# Klein–Rosseland relation for superelastic collisions

An electron that excites an atom loses energy. An electron that de-excites the atom gains the same energy, and such a collision is called superelastic. This guide derives the superelastic cross-section from the excitation cross-section, and then the superelastic rate coefficient from the excitation rate coefficient. At each **Predict** mark, cover the text below it and write down your answer before reading on.

## Conventions and premises

The atom has a lower level 1 and an upper level 2, separated by the energy $D>0$. Their degeneracies are $g_1$ and $g_2$. The free electron has mass $m$. Its kinetic energy is $E$ when the atom is in level 1 and $\varepsilon$ when the atom is in level 2. The symbol $\sigma_{12}$ belongs to excitation $1\to2$, and $\sigma_{21}$ to de-excitation $2\to1$. The electron temperature $T_e$ is given in energy units, so it stands for Boltzmann's constant times the temperature in kelvin.

The premises are these.

1. The electron is non-relativistic. The atom is neutral and so heavy that it is treated as fixed, and the free electron has plane-wave states far from it.
2. The Hamiltonian of atom plus electron is unchanged by time reversal. In particular, no external magnetic field acts during the collision.
3. Within each level, all substates are equally populated. The free electrons are unpolarised and arrive equally from all directions.
4. For the final relation between rates, the free electrons have a Maxwellian distribution, and the rate integrals converge.

Energy conservation links the two kinetic energies:

$$E=\varepsilon+D .$$

The corresponding wave numbers obey

$$k_1^2=\frac{2mE}{\hbar^2},\qquad k_2^2=\frac{2m(E-D)}{\hbar^2}.$$

Excitation therefore requires $E>D$, while de-excitation is possible for every $\varepsilon>0$.

## Step 1: from amplitude to cross-section

Let $M_{fi}$ be the transition amplitude on the energy shell, taken between plane waves of unit amplitude and including exchange of the free electron with atomic electrons. It is defined from the scattering operator $S$ by

$$\langle f|S-1|i\rangle=-2\pi i\,\delta(E_f-E_i)\,M_{fi},$$

where $E_i$ and $E_f$ are total energies. In a box of volume $V$, each normalised plane wave contributes a factor $V^{-1/2}$, so the amplitude becomes $M_{fi}/V$. The transition rate into a group of final states is then

$$w=\frac{2\pi}{\hbar}\,\frac{|M_{fi}|^2}{V^2}\,\rho_f ,$$

where $\rho_f$ is the number of final states per unit energy.

**Predict.** The final electron has wave number $k'$ and leaves into the solid angle $d\Omega'$. Does $\rho_f$ grow as $k'$, $k'^2$ or $k'^3$?

The number of plane-wave states in $dk'\,d\Omega'$ is $Vk'^2\,dk'\,d\Omega'/(2\pi)^3$. The energy interval is $dE'=\hbar^2k'\,dk'/m$. Division removes one power of $k'$:

$$\rho_f=\frac{V m k'}{8\pi^3\hbar^2}\,d\Omega' .$$

The incident electron, with wave number $k$, carries the flux $\hbar k/(mV)$. A cross-section is a rate divided by the incident flux, so

$$\frac{d\sigma}{d\Omega'}=\frac{m^2}{4\pi^2\hbar^4}\,\frac{k'}{k}\,|M_{fi}|^2 .$$

The box volume has cancelled. The factor $k'/k$ has two sources: $k'$ comes from the density of final states, and $1/k$ comes from the incident flux.

## Step 2: averages and sums

A measured transition between levels adds contributions from many substates. Final states are summed because they are distinct outcomes. Initial states are averaged because, by premise 3, each is equally likely.

**Predict.** Which degeneracy appears in the denominator of $\sigma_{12}$: that of the initial level or that of the final level?

It is that of the initial level, since the average runs over initial states. With two spin states of the free electron, there are $2g_1$ internal initial states for excitation. The average over incident directions supplies a further factor $1/(4\pi)$.

Define the total squared amplitude

$$J_{12}=\int d\Omega_1\int d\Omega_2\sum |M(2,\mathbf k_2;\,1,\mathbf k_1)|^2 ,$$

where the sum includes all substates of both levels and both spin states of the free electron before and after the collision. The final state is written first in $M$. Let $J_{21}$ be the same quantity for the reverse transition at the same total energy. Then

$$\sigma_{12}(E)=\frac{C}{g_1}\,\frac{k_2}{k_1}\,J_{12},\qquad
\sigma_{21}(E-D)=\frac{C}{g_2}\,\frac{k_1}{k_2}\,J_{21},$$

with the common constant

$$C=\frac{m^2}{4\pi^2\hbar^4}\cdot\frac{1}{4\pi}\cdot\frac12=\frac{m^2}{32\pi^3\hbar^4}.$$

The arguments differ because the two cross-sections are labelled by the kinetic energy of the *incoming* electron. That energy is $E$ for excitation and $E-D$ for de-excitation.

## Step 3: time reversal equates the total squared amplitudes

**Predict.** Reverse the motion of an excitation event. Which atomic level does the reversed event start from, and in which direction does its incoming electron travel?

It starts from level 2, and its electron comes in with wave vector $-\mathbf k_2$. The electron leaves with $-\mathbf k_1$, and the atom ends in level 1. The reversed event is a superelastic collision.

To turn this picture into an equation, let $\Theta$ be the time-reversal operator. It is antiunitary, which means that

$$\langle\Theta x|\Theta y\rangle=\langle y|x\rangle .$$

By premise 2, reversal exchanges the incoming and outgoing solutions of the scattering problem. For the scattering operator this gives

$$\Theta^{-1}S\,\Theta=S^\dagger .$$

Therefore

$$\langle\Theta i|S|\Theta f\rangle
=\langle\Theta i|\Theta\,(\Theta^{-1}S\Theta f)\rangle
=\langle S^\dagger f|i\rangle
=\langle f|S|i\rangle .$$

The first equality inserts $\Theta\Theta^{-1}=1$. The second uses antiunitarity and the relation for $S$. The third is the definition of the adjoint. For two different levels the unit operator contributes nothing, and the energy delta function is the same on both sides. Hence

$$M_{fi}=M_{\Theta i,\Theta f}.$$

This equality joins individual states, whereas $J_{12}$ and $J_{21}$ contain sums over states. Two observations bridge the gap.

- **Internal states.** Time reversal commutes with the Hamiltonian of the isolated atom, so it maps each complete energy level onto itself. It also maps the two spin states of the free electron onto the same two-dimensional space. An orthonormal basis becomes another orthonormal basis, and the sum of squared amplitudes over a complete basis does not depend on which basis is used.
- **Directions.** Time reversal changes $\mathbf k$ into $-\mathbf k$. An integral over all directions is unchanged by this reversal.

It follows that

$$J_{12}=J_{21}.$$

## Step 4: the relation between cross-sections

**Predict.** Eliminate the equal quantities $J_{12}$ and $J_{21}$ from the two formulas in Step 2. Which power of each wave number remains?

Solving each formula for $CJ$ gives

$$g_1\,\frac{k_1}{k_2}\,\sigma_{12}(E)
=g_2\,\frac{k_2}{k_1}\,\sigma_{21}(E-D).$$

Multiplication by $k_1k_2$ leaves the square of each wave number:

$$g_1k_1^2\,\sigma_{12}(E)=g_2k_2^2\,\sigma_{21}(E-D).$$

The squares are proportional to the kinetic energies, with the same constant $2m/\hbar^2$. Thus

$$\boxed{\,g_1E\,\sigma_{12}(E)=g_2(E-D)\,\sigma_{21}(E-D),\qquad E>D\,}$$

This is the Klein–Rosseland relation for cross-sections. No Maxwellian distribution has entered it. In terms of the incoming energy of the superelastic collision, it reads

$$\sigma_{21}(\varepsilon)=\frac{g_1}{g_2}\,\frac{\varepsilon+D}{\varepsilon}\,\sigma_{12}(\varepsilon+D).$$

**Predict.** Suppose that $\sigma_{12}(E)=c\,(E-D)$ just above threshold, with a constant $c$. Does $\sigma_{21}$ vanish, stay finite or diverge as $\varepsilon\to0$?

Insertion gives $\sigma_{21}(\varepsilon)=(g_1/g_2)\,c\,(\varepsilon+D)$, which tends to the finite value $(g_1/g_2)\,cD$. The factor $1/\varepsilon$ cancels the linear rise of the excitation cross-section.

## Step 5: write both rate coefficients as energy integrals

A rate coefficient is the average of speed times cross-section over the electron distribution. Write an isotropic distribution of kinetic energies as $\sqrt E\,F(E)$, with the normalisation

$$\int_0^\infty\sqrt E\,F(E)\,dE=1 .$$

The speed is $\sqrt{2E/m}$. Its square root of energy combines with the one in the distribution, so

$$K_{12}=\sqrt{\frac2m}\int_D^\infty E\,\sigma_{12}(E)\,F(E)\,dE,$$

$$K_{21}=\sqrt{\frac2m}\int_0^\infty \varepsilon\,\sigma_{21}(\varepsilon)\,F(\varepsilon)\,d\varepsilon .$$

**Predict.** Which substitution makes the second integral run over the same range as the first?

Set $\varepsilon=E-D$. Then $d\varepsilon=dE$, and the lower limit $\varepsilon=0$ becomes $E=D$. The product $(E-D)\sigma_{21}(E-D)$ appears, which is the product supplied by the Klein–Rosseland relation. Consequently,

$$K_{21}=\frac{g_1}{g_2}\sqrt{\frac2m}\int_D^\infty E\,\sigma_{12}(E)\,F(E-D)\,dE .$$

Both rate coefficients now contain the same weight $E\sigma_{12}(E)$. They differ in the degeneracy factor and in the energy at which $F$ is evaluated.

## Step 6: use the Maxwellian distribution

For a Maxwellian distribution,

$$F(E)=\frac{2}{\sqrt\pi\,T_e^{3/2}}\,e^{-E/T_e}.$$

**Predict.** How does $F(E-D)$ compare with $F(E)$, and does their ratio depend on $E$?

The shift by $D$ gives

$$F(E-D)=e^{D/T_e}F(E).$$

The ratio is the same at every energy. It can therefore be taken outside the integral, and the remaining integral is the one for $K_{12}$:

$$\boxed{\,K_{21}=K_{12}\,\frac{g_1}{g_2}\,e^{D/T_e}\,}$$

The sign of the exponent follows from the shift: a superelastic collision that shares a total energy with an excitation event starts with an electron slower by $D$ in energy units, and the Maxwellian factor $F$ is larger there.

To see where premise 4 matters, replace the Maxwellian by $F(E)\propto e^{-E^2/B^2}$, with a positive energy $B$. Now

$$\frac{F(E-D)}{F(E)}=\exp\!\left(\frac{2ED-D^2}{B^2}\right).$$

This ratio rises with $E$ and cannot be taken outside the integral. The ratio $K_{21}/K_{12}$ then depends on how $\sigma_{12}$ is distributed over energy. The relation between cross-sections remains usable, because its derivation did not use $F$.

## Step 7: test the result with a population balance

Let $n_1$ and $n_2$ be the densities of atoms in the two levels and $n_e$ the electron density. Suppose first that electron collisions are the sole transitions between the levels.

**Predict.** What population ratio should these collisions establish in a steady state?

Equal upward and downward rates require $n_en_1K_{12}=n_en_2K_{21}$. The boxed rate relation then gives

$$\frac{n_2}{n_1}=\frac{K_{12}}{K_{21}}=\frac{g_2}{g_1}\,e^{-D/T_e}.$$

This is the Boltzmann ratio at the electron temperature.

Now add spontaneous emission with rate $A>0$ per upper-level atom, and let every photon escape. The balance becomes $n_en_1K_{12}=n_2(n_eK_{21}+A)$. Its solution is

$$\frac{n_2}{n_1}=\frac{g_2}{g_1}\,e^{-D/T_e}\,\frac{1}{1+A/(n_eK_{21})}.$$

The last factor is less than one, so escaping radiation lowers the population ratio below its Boltzmann value. The relation between $K_{12}$ and $K_{21}$ itself does not require the populations to be in equilibrium.

The rate relation also answers a question about size. For $g_2>g_1$, de-excitation has the larger rate coefficient when $(g_1/g_2)e^{D/T_e}>1$. Taking logarithms gives the condition

$$T_e<T_\times=\frac{D}{\ln(g_2/g_1)} .$$

## Numerical illustration: a model of the sodium 3p level in a processing plasma

Consider a sodium-type model atom present as an impurity in a processing plasma. It has one valence electron, a 3s lower level and a 3p upper level. The model omits spin–orbit splitting, so the 3p substates form one level. Its gap is assumed to be $D=$ 2 eV. The results below belong to this model.

The given electron temperature is $T_e=$ 1.5 eV, and the given electron density is 10¹⁷ m⁻³.

**Predict.** Count the spin and orbital states. What are $g_1$ and $g_2$?

An orbital level with angular momentum $l$ has $2(2l+1)$ states for one valence electron. Hence $g_1=2$ for $l=0$ and $g_2=6$ for $l=1$.

For the excitation cross-section, assume the model form

$$\sigma_{12}(E)=\sigma_0\left(1-\frac DE\right),\qquad E\ge D,$$

with the assumed value $\sigma_0=$ 3 × 10⁻¹⁹ m². The cross-section relation gives

$$\sigma_{21}(\varepsilon)=\frac{g_1}{g_2}\,\frac{\varepsilon+D}{\varepsilon}\,\sigma_0\,\frac{\varepsilon}{\varepsilon+D}=\frac{g_1}{g_2}\,\sigma_0 .$$

The superelastic cross-section of this model is constant and equals 1.00 × 10⁻¹⁹ m².

To obtain the excitation rate coefficient, insert $\sigma_{12}$ and the Maxwellian $F$ into the integral of Step 5:

$$K_{12}=\sqrt{\frac{8}{\pi m}}\,\frac{\sigma_0}{T_e^{3/2}}\int_D^\infty(E-D)e^{-E/T_e}\,dE .$$

With $E=D+T_ex$, the integral becomes $T_e^2e^{-D/T_e}\int_0^\infty xe^{-x}\,dx=T_e^2e^{-D/T_e}$. Therefore

$$K_{12}=\sigma_0\bar v\,e^{-D/T_e},\qquad \bar v=\sqrt{\frac{8T_e}{\pi m}} .$$

The speed $\bar v$ is 8.20 × 10⁵ m/s, and the excitation rate coefficient is 6.48 × 10⁻¹⁴ m³/s.

**Predict.** Before multiplying, compare $T_e$ with $T_\times$. Is the superelastic rate coefficient larger or smaller than the excitation rate coefficient?

For this model, $T_\times=$ 1.82 eV. The electron temperature is below it, so $K_{21}$ is larger. The rate relation gives the ratio

$$\frac{K_{21}}{K_{12}}=\frac{g_1}{g_2}\,e^{D/T_e},$$

which equals 1.26. The superelastic rate coefficient is thus 8.20 × 10⁻¹⁴ m³/s.

A direct calculation confirms this result. Since $\sigma_{21}$ is constant, its Maxwellian average is

$$K_{21}=\frac{g_1}{g_2}\,\sigma_0\bar v,$$

which gives 8.20 × 10⁻¹⁴ m³/s.

Multiplication by the electron density gives a superelastic de-excitation frequency of 8200 s⁻¹ per atom in the 3p level. Each such event returns the gap energy of 2 eV to a free electron.

The superelastic rate coefficient is compared with the excitation rate coefficient over a range of electron temperatures, with $D=$ 2 eV, $\sigma_0=$ 3 × 10⁻¹⁹ m², $g_1=2$ and $g_2=6$ held fixed. The curves cross at $T_\times=$ 1.82 eV: de-excitation has the larger rate coefficient below this temperature, and excitation has the larger one above it.

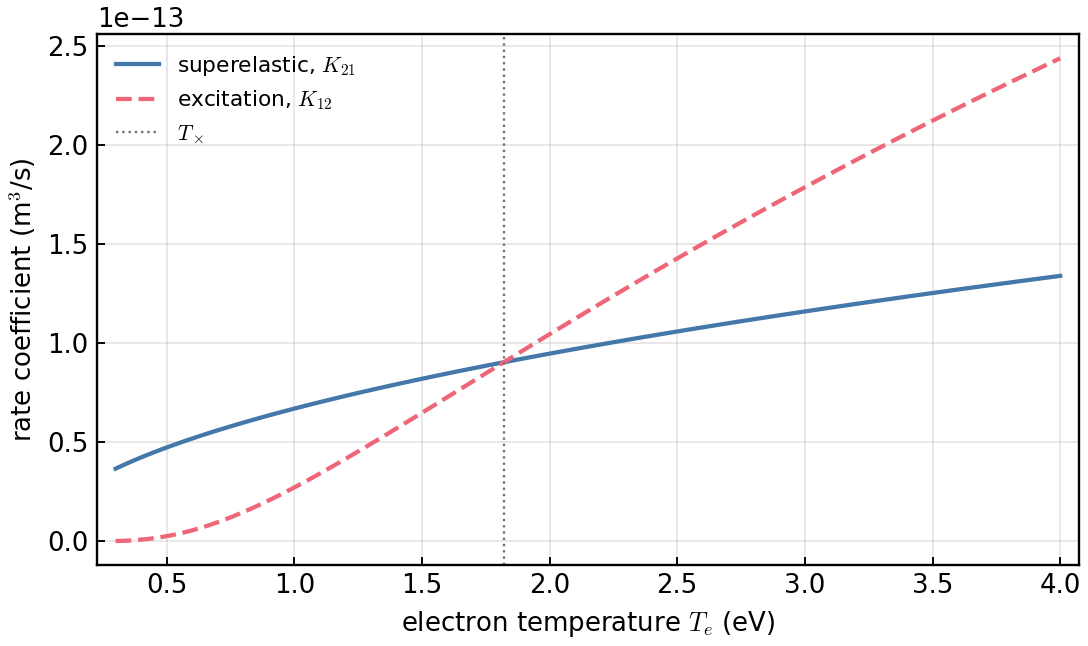

